# Three changes to a ten-cell array

**Exercise.** In a model calculation, a lossless lead feeds a chain of microwave resonators whose couplings alternate between 60 and 100 MHz. With the weak coupling first, a semi-infinite, lossless chain has a midgap end state and reflects with amplitude $r(0)=-1$.

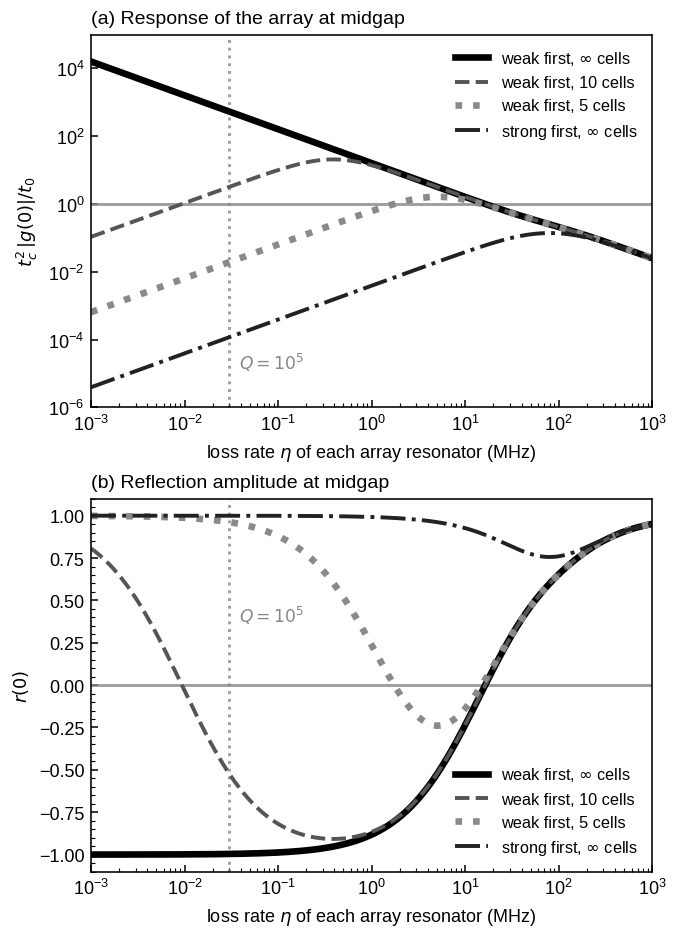

Panel (a) shows $G=t_c^2|g(0)|/t_0$, where $g(0)$ is the detached array's midgap response at its first resonator, $t_c$ the lead–array coupling and $t_0$ the coupling within the lead. Panel (b) shows $r(0)=(1-G)/(1+G)$.

Your array has ten cells, weak coupling first, and $Q=10^5$. You may make one change: divide the loss by ten, multiply it by ten, or add five cells.

1. Which change brings $r(0)$ closest to $-1$?
2. For ten cells, at which losses is the far end negligible while $r(0)$ stays negative?

**Solution.**

1. Start where the dashed curve in (b) meets the vertical line. A decade to the left, $r(0)\approx+0.5$; a decade to the right, about $-0.9$. More loss helps here. The states at the array's two ends hybridize and split, leaving no level at midgap, and loss broadens the pair until it fills the space between.

   Extra cells shrink the splitting instead. On the vertical line in (a), going from five to ten cells raises $G$ from about 0.02 to 3, a factor of 150; theory gives $(100/60)^{10}\approx165$ on the rising branches. Five more cells would thus take $G$ to about 500, but that is already the height of the solid curve, so the branch must be bending over. The dashed curve shows the cost: at its maximum it lies a factor of two below the solid one. With $G\approx250$,

   $$r(0)\approx\frac{1-250}{1+250}\approx-0.99.$$

   Adding cells wins.

2. The dashed and solid curves merge near 1 MHz, and their common curve in (b) crosses zero near 16 MHz. Between these losses ten cells reflect like infinitely many, and absorption alone weakens the signal. Five cells would be too few: the dotted curve joins the others only near 15 MHz. Above 16 MHz the sign is positive, however long the array.